# Floating potential of a non-emitting wall

## Statement

A plane wall that absorbs all electrons and ions reaching it, emits no charged particles and draws no net current takes the potential

$$
V_f=-\frac{T_e}{2}\,\ln\frac{M}{2\pi m}
$$

relative to the sheath edge. Here $m$ is the electron mass, $M$ the mass of the singly charged positive ion, and $T_e$ the electron temperature in volts: the thermal energy is $eT_e$, with $e>0$ the elementary charge. The logarithm is natural.

An ion that enters the sheath at the Bohm speed and crosses it without collisions strikes this wall with kinetic energy

$$
E_i=\frac{eT_e}{2}\left(1+\ln\frac{M}{2\pi m}\right).
$$

Both results hold under the premises below.

## Premises and conventions

The coordinate $x$ increases toward the wall. The potential $\phi$ is zero at the sheath edge and $V$ at the wall. Fluxes toward the wall are positive. The subscript $s$ marks values at the sheath edge.

1. **Geometry and time.** All quantities depend on $x$ alone and are constant in time. There is no magnetic field and no radio-frequency voltage across the sheath.
2. **Ions.** There is one ion species, treated as a fluid without pressure. In the presheath, ions are created at rest at a rate $S>0$ per volume and lose momentum at a frequency $\nu\ge 0$. In the sheath there is neither a source nor friction.
3. **Electrons.** They cross the sheath without collisions. Those moving toward the wall at the sheath edge have a half-Maxwellian velocity distribution. The electron density follows the Boltzmann relation $n_e=n_s e^{\phi/T_e}$ in both presheath and sheath. This relation counts returning electrons that the wall has in fact absorbed; the section on the missing tail calculates the effect on the potential.
4. **Wall.** The wall lies below the sheath edge in potential, $V<0$. It absorbs every arriving electron and ion, emits no charge, and conducts none away through its interior or along its surface.
5. **Separation of scales.** The Debye length $\lambda_D=\sqrt{\varepsilon_0T_e/(en_s)}$ is taken to be vanishingly small compared with the presheath length $L$. The presheath is then quasi-neutral, $n_i=n_e=n$, up to the sheath edge. Seen on the scale $\lambda_D$, both the potential and its gradient tend to zero toward that edge.

Define the Bohm speed

$$
u_B=\sqrt{\frac{eT_e}{M}} .
$$

The proof first shows that the ions enter the sheath at this speed. It then counts the electrons able to reach the wall and equates the two fluxes.

## Proof

### Step 1: the sheath sets a lower bound on the ion speed

Let $\eta=-\phi/T_e$, which is zero at the edge and positive inside the sheath. An ion entering with speed $u_s$ conserves its energy:

$$
\tfrac12Mu^2=\tfrac12Mu_s^2+eT_e\eta .
$$

The ion flux $n_iu=n_su_s$ is also conserved. With $\kappa=u_B^2/u_s^2$, the two conditions give

$$
n_i=\frac{n_s}{\sqrt{1+2\kappa\eta}} .
$$

Poisson's equation is $\phi''=-(e/\varepsilon_0)(n_i-n_e)$. After division by $-T_e$ it becomes

$$
\lambda_D^2\,\eta''=\mathcal N(\eta),\qquad
\mathcal N(\eta)=\frac{1}{\sqrt{1+2\kappa\eta}}-e^{-\eta}.
$$

Multiply by $\eta'$ and integrate from the edge, where $\eta$ and $\eta'$ vanish on the sheath scale:

$$
\tfrac12\lambda_D^2\,(\eta')^2=\int_0^{\eta}\mathcal N(t)\,dt .
$$

The left side cannot be negative. For small $\eta$,

$$
\mathcal N(\eta)=(1-\kappa)\,\eta+O(\eta^2),
$$

so $\kappa>1$ would make the right side negative just inside the sheath. Hence $\kappa\le1$, which means

$$
u_s\ge u_B .
$$

### Step 2: the presheath sets an upper bound

In the quasi-neutral presheath, the continuity and momentum equations are

$$
\frac{d(nu)}{dx}=S,\qquad
M\frac{d(nu^2)}{dx}=-en\frac{d\phi}{dx}-M\nu nu .
$$

New ions add no momentum because they are created at rest. The Boltzmann relation gives $n\,d\phi/dx=T_e\,dn/dx$, so the electric force per volume is $-eT_e\,dn/dx=-Mu_B^2\,dn/dx$. Expanding the derivatives, with primes for $d/dx$, yields two linear equations for $u'$ and $n'$:

$$
n\,u'+u\,n'=S,
$$

$$
2nu\,u'+(u^2+u_B^2)\,n'=-\nu nu .
$$

Multiply the first by $u^2+u_B^2$, the second by $u$, and subtract. The terms in $n'$ cancel, leaving

$$
n\,(u_B^2-u^2)\,u'=S\,(u_B^2+u^2)+\nu nu^2 .
$$

Start from the plane inside the plasma where $u=0$. While $u<u_B$, the right side and the factor $u_B^2-u^2$ are positive, so the ions accelerate toward the wall. At $u=u_B$ the left side would vanish for any finite gradient, whereas the right side would equal $(2S+\nu n)u_B^2>0$. The quasi-neutral solution therefore cannot pass through $u_B$ with a finite gradient. Its limiting speed at the sheath edge satisfies

$$
u_s\le u_B .
$$

### Step 3: the ion flux and the shape of the sheath

Steps 1 and 2 together require $u_s=u_B$. The ion flux is conserved across the source-free sheath, so the flux at the wall is

$$
\Gamma_i=n_su_B=n_s\sqrt{\frac{eT_e}{M}} .
$$

It does not depend on the wall potential.

With $\kappa=1$, the net charge in the sheath is positive for every $\eta>0$. Indeed,

$$
\frac{1}{\sqrt{1+2\eta}}>e^{-\eta}
\quad\Longleftrightarrow\quad
e^{2\eta}>1+2\eta ,
$$

and the second inequality follows from the exponential series. The integral in Step 1 is then positive, so $\eta'$ cannot vanish inside the sheath. The potential falls monotonically to the wall. An electron thus meets no barrier higher than the one set by the wall itself.

### Step 4: the electron flux

At the sheath edge, the electrons moving toward the wall have the distribution

$$
f(v)=n_s\sqrt{\frac{m}{2\pi eT_e}}\;
\exp\!\left(-\frac{mv^2}{2eT_e}\right),\qquad v>0,
$$

where $v$ is the velocity component along $x$. The components parallel to the wall are unchanged by the field and have been integrated out.

By energy conservation and the monotonic potential, an electron reaches the wall if $\tfrac12mv^2>-eV$. The threshold speed is $v_c=\sqrt{-2eV/m}$, and the absorbed flux is

$$
\Gamma_e=\int_{v_c}^{\infty}v f(v)\,dv .
$$

The substitution $q=mv^2/(2eT_e)$ gives $v\,dv=(eT_e/m)\,dq$ and the lower limit $q=-V/T_e$. Therefore

$$
\Gamma_e=n_s\sqrt{\frac{eT_e}{2\pi m}}\int_{-V/T_e}^{\infty}e^{-q}\,dq
=n_s\sqrt{\frac{eT_e}{2\pi m}}\;e^{V/T_e}.
$$

With the mean speed $\bar v=\sqrt{8eT_e/(\pi m)}$, the prefactor is $n_s\bar v/4$.

### Step 5: zero net current

The surface charge is constant in time, and no charge leaves through or along the wall. Each surface element must therefore receive equal electron and ion fluxes:

$$
n_s\sqrt{\frac{eT_e}{M}}
=n_s\sqrt{\frac{eT_e}{2\pi m}}\;e^{V_f/T_e}.
$$

The density and the factor $\sqrt{eT_e}$ cancel:

$$
e^{V_f/T_e}=\sqrt{\frac{2\pi m}{M}} .
$$

Taking the logarithm gives

$$
V_f=\frac{T_e}{2}\ln\frac{2\pi m}{M}
=-\frac{T_e}{2}\ln\frac{M}{2\pi m},
$$

which is the stated potential. The solution is unique because $\Gamma_e$ increases strictly with $V$ while $\Gamma_i$ is constant. It agrees with the premise $V<0$ because even a proton has a mass greater than $2\pi m$. $\square$

## Consequences

**Ion impact energy.** An ion has energy $\tfrac12Mu_B^2=\tfrac12eT_e$ at the sheath edge and gains $-eV_f$ in the sheath. The sum is

$$
E_i=\frac{eT_e}{2}-eV_f
=\frac{eT_e}{2}\left(1+\ln\frac{M}{2\pi m}\right).
$$

**Dependence on the plasma.** The potential is proportional to $T_e$ at fixed ion mass. At fixed $T_e$, multiplying the ion mass by a factor $r$ changes $V_f$ by $-(T_e/2)\ln r$. The density at the sheath edge sets the size of both fluxes but cancels from the potential.

**Dependence on the wall material.** Under premise 4, the thickness and permittivity of an insulating wall do not enter the flux balance. They therefore do not enter $V_f$ either.

## The missing tail

The Boltzmann relation assigns to the sheath edge a complete Maxwellian distribution, including fast electrons returning from the wall. An absorbing wall returns none of these. The following calculation removes them from the density while keeping the other premises, and again takes the sheath potential to be monotonic.

Let $\eta_w=-V/T_e$, and let $n_*$ be the density that the complete Maxwellian would have at the edge. At a point with potential $-T_e\eta$, returning electrons are present up to the speed they can have without having reached the wall. In the scaled velocity $w=v\sqrt{m/(2eT_e)}$, the occupied range is $w>-\sqrt{\eta_w-\eta}$. Integration over this range gives

$$
n_e=n_*e^{-\eta}\,g(\eta_w-\eta),\qquad
g(y)=\frac{1}{\sqrt\pi}\int_{-\sqrt y}^{\infty}e^{-w^2}dw
=1-\tfrac12\operatorname{erfc}\sqrt y .
$$

The derivative of $g$ is

$$
g'(y)=\frac{e^{-y}}{2\sqrt{\pi y}} .
$$

Steps 1 and 2 used the electron density near the edge through its slope. For a general increasing function $n_e(\phi)$, the electric force per volume in the presheath is $-Mc^2\,dn/dx$, with

$$
c^2=\frac{e}{M}\,\frac{n_e}{dn_e/d\phi} .
$$

The presheath argument then gives $u_s\le c$ at the edge. In the sheath, the ion density has the slope $dn_i/d\phi=en_s/(Mu_s^2)$ at the edge. This slope must not exceed $dn_e/d\phi$, since otherwise the net charge just inside the sheath would be negative. That gives $u_s\ge c$, and hence $u_s=c$.

For the truncated distribution, with $g$ and $g'$ evaluated at $\eta_w$,

$$
n_s=n_*g,\qquad
\left.\frac{dn_e}{d\phi}\right|_{s}=\frac{n_*(g+g')}{T_e},\qquad
u_s=u_B\sqrt{\frac{g}{g+g'}} .
$$

The electrons moving toward the wall are unchanged, so their absorbed flux has the earlier form with $n_*$ in place of $n_s$. The balance becomes

$$
u_B\,\frac{g^{3/2}}{\sqrt{g+g'}}
=\sqrt{\frac{eT_e}{2\pi m}}\;e^{-\eta_w}.
$$

With $\eta_f=\tfrac12\ln[M/(2\pi m)]$, its logarithm is

$$
\eta_w=\eta_f+\tfrac12\ln(g+g')-\tfrac32\ln g .
$$

This equation has at most one solution. From $g''=-g'[1+1/(2\eta_w)]$ it follows that $g'+g''=-g'/(2\eta_w)<0$, so $\ln(g+g')$ decreases with $\eta_w$. The term $-\tfrac32\ln g$ also decreases, because $g'>0$. The right side therefore falls while the left side rises.

The sign of the correction follows as well. Since $0<g<1$ and $g'>0$, one has $g+g'>g^3$, and thus $\eta_w>\eta_f$. Removing the absorbed electrons from the density makes the floating potential more negative.

## Illustration: a quartz window facing an argon inductive plasma

Take the window as an insulating wall satisfying the premises, with Ar$^+$ as the ion. The given mass of an argon atom is 39.948 amu, and $M$ is this mass less one electron mass. The model assumes an electron temperature $T_e=$ 3 V, a sheath-edge density $n_s=$ 10¹⁷ m$^{-3}$ and a presheath length $L=$ 5 cm.

The mass ratio gives $\eta_f=$ 4.679. The floating potential of the window surface relative to the sheath edge is therefore

$V_f=$ **−14.0 V**.

The other quantities follow from the same inputs:

| Quantity | Expression | Value |
|---|---|---|
| Bohm speed | $u_B$ | 2690 m/s |
| Ion current density | $en_su_B$ | 43.1 A/m$^2$ |
| Unretarded electron flux over ion flux | $\sqrt{M/(2\pi m)}$ | 108 |
| Ion impact energy | $E_i$ | 15.5 eV |
| Debye length over presheath length | $\lambda_D/L$ | 8.14 × 10⁻⁴ |

Without a retarding potential, the electron flux would exceed the ion flux by the factor in the third row. The potential $V_f$ reduces it by exactly that factor and so brings the net current to zero.

The wall potential $V$ is varied in the plot of the fluxes $\Gamma_e$ and $\Gamma_i$ for argon, with $T_e=$ 3 V and $n_s=$ 10¹⁷ m$^{-3}$ held fixed. The electron flux falls exponentially as the wall becomes more negative, while the ion flux stays constant. The two cross only at $V_f$; at less negative potentials more electrons than ions arrive, and at more negative ones fewer.

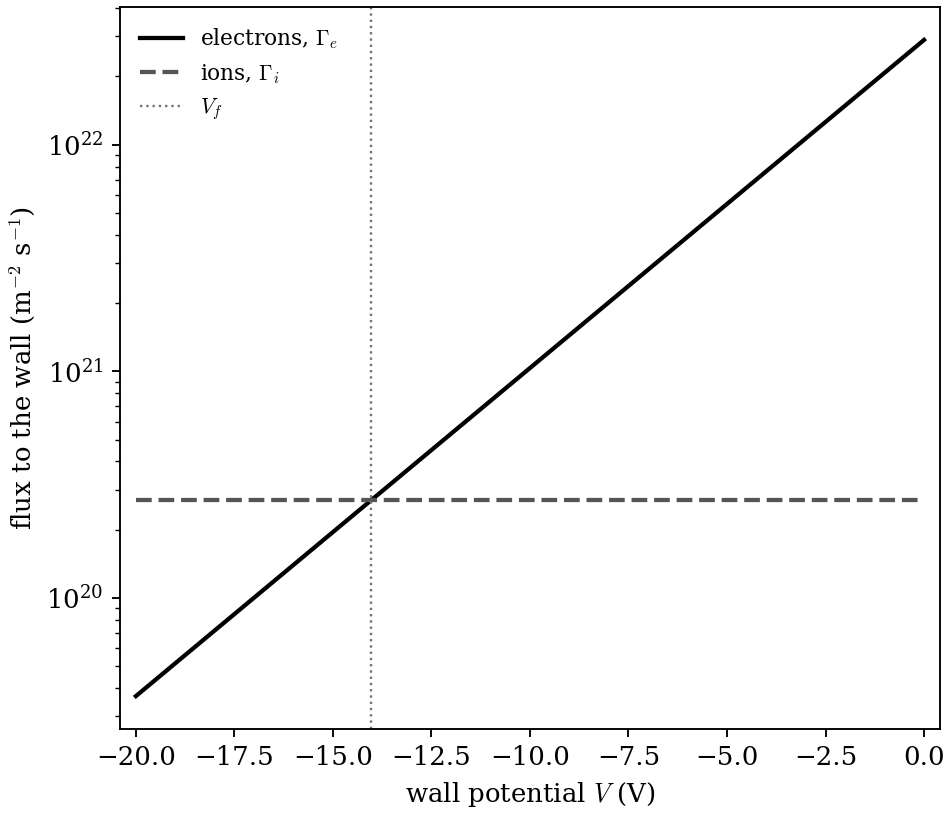

Solving the truncated-distribution equation for the same inputs gives $\eta_w=$ 4.6806. The fraction missing from the complete Maxwellian density at the sheath edge is 0.0011, and the wall potential becomes more negative by 5.1 mV. These potentials and energies belong to the model with its assumed electron temperature.